\section*{Reaction enthalpies from a stationary silicon deposit}

\textbf{Lecturer.} A closed vessel at constant pressure $P=1$ bar is charged with $N=100$ mmol of SiCl$_4$, with $900$ mmol of H$_2$, and with enough silicon that the solid persists. It reaches equilibrium at $T_0=1500$ K. Let $n_1$ and $n_2$ be the amounts of SiCl$_4$ and SiHCl$_3$, let $Y$ be the net amount of silicon deposited, and let a prime denote $d/dT$ at constant $P$. These rounded data are made up for the exercise:
\begin{equation}
\begin{aligned}
z&=(n_1,\,n_2,\,Y)=(29.6,\ 14.8,\ 12.4)\ \mathrm{mmol},\\
z'&=(n_1',\,n_2',\,Y')=(-0.150,\ -0.057,\ 0.000)\ \mathrm{mmol/K}.
\end{aligned}
\end{equation}
Their errors are independent, with standard deviations $\sigma_0=0.2$ mmol for each amount and $\sigma_1=0.002$ mmol/K for each slope. Temperature, pressure and charge are taken as free of error. We want the equilibrium constants and the reaction enthalpies.

\textbf{Student.} The deposit has zero slope. Doesn't van 't Hoff's equation then say that the enthalpy of deposition vanishes?

\textbf{Lecturer.} That inference assumes a single reaction. Our model contains pure solid silicon at unit activity and five ideal gases, numbered $i=1,\dots,5$ in the order SiCl$_4$, SiHCl$_3$, SiCl$_2$, HCl, H$_2$. Six species built from three elements give three independent reactions:
\begin{equation}
\begin{aligned}
r=1:&\quad \mathrm{SiCl_4+2\,H_2\rightleftharpoons Si(s)+4\,HCl},\\
r=2:&\quad \mathrm{SiHCl_3+H_2\rightleftharpoons Si(s)+3\,HCl},\\
r=3:&\quad \mathrm{SiCl_2+H_2\rightleftharpoons Si(s)+2\,HCl}.
\end{aligned}
\end{equation}
Let $\nu_{ir}$ be the coefficient of gas $i$ in reaction $r$, positive for products, so that the sums $\Delta\nu_r=\sum_i\nu_{ir}$ are $1,1,0$. The extents $\xi_r$ are counted from the charge, $dn_i=\sum_r\nu_{ir}\,d\xi_r$, and $Y=\xi_1+\xi_2+\xi_3$. With $n=\sum_i n_i$ and the standard pressure $P^\circ=1$ bar, equilibrium requires
\begin{equation}\label{eq:mass}
\ln K_r(T)=\sum_i\nu_{ir}\ln\frac{n_iP}{nP^\circ}.
\end{equation}
We take the standard enthalpies $\Delta H_r$ as independent of temperature. The six unknowns are $K_r(T_0)$ and $\Delta H_r$, and their values will be those of this model with these made-up data.

\textbf{Student.} But nobody measured SiCl$_2$.

\textbf{Lecturer.} The balances supply it. The extents are $\xi_1=N-n_1$, $\xi_2=-n_2$ and $\xi_3=Y-\xi_1-\xi_2$. With vectors treated as columns,
\begin{equation}
d\xi=B\,dz,\qquad
B=\begin{pmatrix}-1&0&0\\0&-1&0\\1&1&1\end{pmatrix}.
\end{equation}
The extents give $n_3=43.2$, $n_4=150.8$ and $n_5=817.2$ mmol, and \eqref{eq:mass} then gives each $K_r(T_0)$.

For the enthalpies, differentiate \eqref{eq:mass}. On the left, van 't Hoff's equation gives $\Delta H_r\,dT/(RT^2)$, where $R$ is the gas constant. On the right stands $\sum_i\nu_{ir}\,dn_i/n_i-\Delta\nu_r\,dn/n+\Delta\nu_r\,d\ln P$. Inserting $dn_i$ and $dn=\sum_s\Delta\nu_s\,d\xi_s$ yields
\begin{equation}\label{eq:resp}
\begin{aligned}
\sum_s M_{rs}\,d\xi_s&=\frac{\Delta H_r}{RT^2}\,dT-\Delta\nu_r\,d\ln P,\\
M_{rs}&=\sum_i\frac{\nu_{ir}\nu_{is}}{n_i}-\frac{\Delta\nu_r\Delta\nu_s}{n}.
\end{aligned}
\end{equation}

\textbf{Student.} The last term is subtracted. Couldn't this response matrix be singular?

\textbf{Lecturer.} Take any vector $u$ and put $v=\nu u$. The Cauchy--Schwarz inequality gives
\begin{equation}
u^{\mathsf T}Mu=\sum_i\frac{v_i^2}{n_i}-\frac{1}{n}\Bigl(\sum_i v_i\Bigr)^2\ge 0,
\end{equation}
with equality just when $v_i=\lambda n_i$ for a common $\lambda$. The reactions conserve chlorine, all of which is in the gas, so $\lambda=0$. Since $v_r=-u_r$ for $r=1,2,3$, this forces $u=0$. Hence $M$ is positive definite. For a single reaction it would be a positive number, and $Y'$ would have the sign of the enthalpy, as you argued. Here, at $T_0$,
\begin{equation}
M=\begin{pmatrix}
0.1438&0.0811&0.0555\\
0.0811&0.1275&0.0410\\
0.0555&0.0410&0.0509
\end{pmatrix}\mathrm{mmol^{-1}},
\end{equation}
and \eqref{eq:resp} at constant pressure solves the inverse problem:
\begin{equation}\label{eq:inv}
\Delta H=RT_0^2\,M\xi',\qquad \xi'=Bz'.
\end{equation}

\textbf{Student.} But $M$ is built from uncertain amounts. You can't just push the errors of the slopes through it.

\textbf{Lecturer.} We need its derivative as well. Define $D(u)=\sum_t u_t\,\partial M/\partial\xi_t$, which by \eqref{eq:resp} is
\begin{equation}
D(u)_{rs}=\sum_t\Bigl(-\sum_i\frac{\nu_{ir}\nu_{is}\nu_{it}}{n_i^2}
+\frac{\Delta\nu_r\Delta\nu_s\Delta\nu_t}{n^2}\Bigr)u_t .
\end{equation}
The bracket is symmetric in $r,s,t$, so $D(a)b=D(b)a$ for any two vectors. An error $\delta z$ shifts the extents by $\delta\xi=B\,\delta z$ and changes $M\xi'$ by $D(\delta\xi)\xi'=D(\xi')B\,\delta z$. Also, $M$ is the Jacobian of the right side of \eqref{eq:mass} with respect to $\xi$. To first order, therefore,
\begin{equation}
\delta\ln K=MB\,\delta z,\qquad
\delta\Delta H=RT_0^2\,\bigl[MB\,\delta z'+D(\xi')B\,\delta z\bigr].
\end{equation}
Independent errors add in quadrature:
\begin{equation}
\begin{aligned}
\sigma^2(\ln K_r)&=\sigma_0^2\sum_s(MB)_{rs}^2,\\
\sigma^2(\Delta H_r)&=(RT_0^2)^2\sum_s\Bigl[\sigma_1^2\,(MB)_{rs}^2+\sigma_0^2\,\bigl(D(\xi')B\bigr)_{rs}^2\Bigr].
\end{aligned}
\end{equation}
The inferred parameters, with one standard deviation, are
\begin{equation}
\begin{array}{c|ccc}
r&K_r(T_0)&\sigma(\ln K_r)&\Delta H_r\ (\mathrm{kJ/mol})\\ \hline
1&0.0248&0.021&275.2\pm4.1\\
2&0.269&0.021&204.7\pm4.0\\
3&0.644&0.010&2.4\pm2.1
\end{array}
\end{equation}

\textbf{Student.} All three reactions deposit silicon, and all three fitted enthalpies are positive. How can heating fail to increase the deposit?

\textbf{Lecturer.} Put $c=(1,1,1)^{\mathsf T}$ and $w=M^{-1}c$. Because $M$ is symmetric and $dY=c^{\mathsf T}d\xi$, equation \eqref{eq:resp} gives
\begin{equation}\label{eq:yield}
dY=\sum_r w_r\Bigl(\frac{\Delta H_r}{RT^2}\,dT-\Delta\nu_r\,d\ln P\Bigr).
\end{equation}
Positive definiteness does not make each weight positive, and here $w=(-2.38,\ 2.97,\ 19.8)$ mmol. To interpret $w_1$, raise $\ln K_1$ by a small $\epsilon$ with the other constants and $P$ fixed. The extents change by $\epsilon$ times the first column of $M^{-1}$, which is $(14.42,\ -5.55,\ -11.26)$ mmol and sums to $w_1$. Reaction 1 advances, releasing HCl and consuming H$_2$, while reactions 2 and 3 run backwards and etch more silicon than it deposits.

The three contributions to $Y'$ are $-0.0350$, $0.0325$ and $0.0025$ mmol/K, and they cancel. With the off-diagonal elements of $M$ deleted, the same enthalpies would give $Y'=0.19$ mmol/K.

\textbf{Student.} A zero slope could still be an inflection.

\textbf{Lecturer.} Differentiate $M\xi'=\Delta H/(RT^2)$ at constant $\Delta H$ to get $M\xi''+D(\xi')\xi'=-(2/T)M\xi'$. Multiplying by $w^{\mathsf T}$ and using $w^{\mathsf T}M=c^{\mathsf T}$ gives
\begin{equation}
Y''=-w^{\mathsf T}D(\xi')\,\xi'-\frac{2Y'}{T}.
\end{equation}
At $T_0$ this is $-2.2 \times 10^{-4}$ mmol/K$^2$, so the deposit has a maximum. Just above $T_0$ deposition is retrograde: the yield falls on heating, although no enthalpy changes sign. Solving \eqref{eq:mass} with the integrated van 't Hoff equation gives $Y=11.2$ mmol at $1400$ K and $Y=11.6$ mmol at $1600$ K, both below the value at $T_0$.

The deposit falls away on both sides of $T_0$ in the plot, which compares the second-order expansion of $Y(T)$ at $P=1$ bar with the full solution at 1400, 1500 and 1600 K. The full solution drops somewhat more on the cold side than on the hot side, an asymmetry that the parabola omits. The other two parabolas keep the same $Y''$ but have the slope at $T_0$ changed by $\pm\sigma_1=\pm0.002$ mmol/K, which shifts the maximum slightly without removing it.

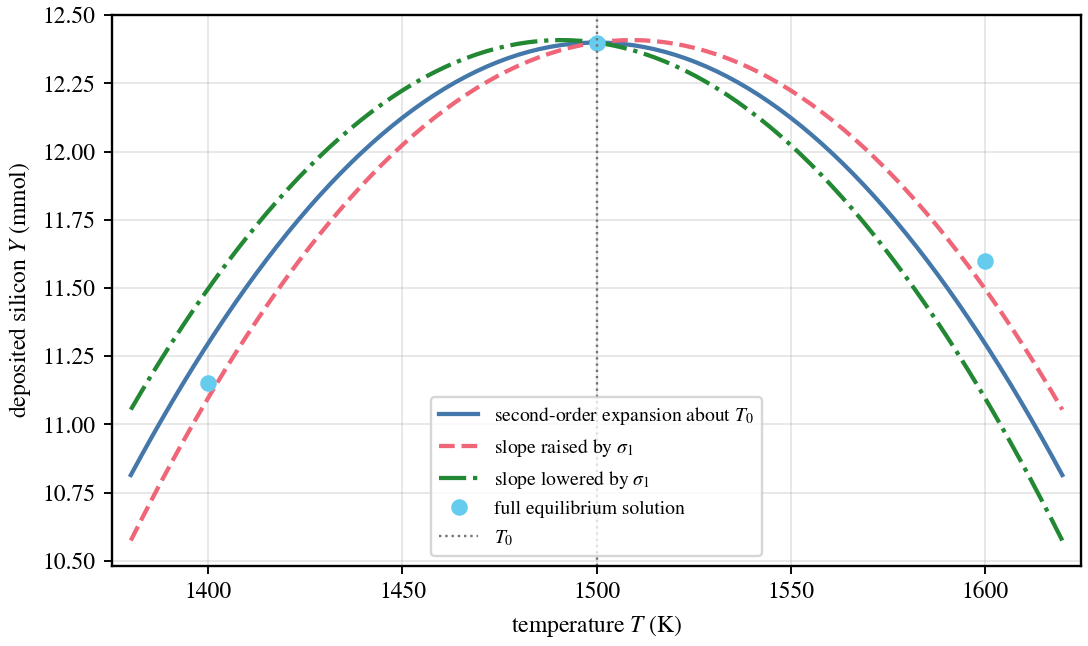

The fitted model reproduces the measured $Y'(T_0)$ whatever the other errors are. To first order the maximum therefore moves by $-\delta Y'/Y''$, and its temperature has the standard deviation $\sigma_1/|Y''|=9$ K.

\textbf{Student.} Yet $\Delta H_3$ lies less than two standard deviations from zero. If it is negative, your story about coupling may be an artefact of noise.

\textbf{Lecturer.} The data do leave that sign open. The error of $Y'$ supplies $84$\% of the variance of $\Delta H_3$, so that is the datum to improve. The negative weight can be tested separately. Varying $Mw=c$ gives $M\,\delta w=-D(\delta\xi)w$, and so
\begin{equation}\label{eq:dw}
\delta w=-M^{-1}D(w)B\,\delta z .
\end{equation}
No slope enters. Adding in quadrature gives $w_1=(-2.38\pm0.04)$ mmol. Thus $w_1$ is more than ten standard deviations below zero, while $\Delta H_1$ is more than ten above. An endothermic deposition reaction contributes negatively to $Y'$ for either sign of $\Delta H_3$.

\textbf{Student.} Still, six data fix six parameters and leave no residual. What measurement could contradict the model?

\textbf{Lecturer.} A change of pressure could. Equation \eqref{eq:yield}, with the error of the sum $w_1+w_2$ taken from \eqref{eq:dw}, predicts at $T_0$
\begin{equation}
\Bigl(\frac{\partial Y}{\partial\ln P}\Bigr)_T=-(w_1+w_2)=(-0.59\pm0.07)\ \mathrm{mmol}.
\end{equation}
This value follows from the three measured amounts, without any enthalpy. If the five gases and the solid are in equilibrium as assumed, a small compression at $T_0$ must remove silicon at this rate.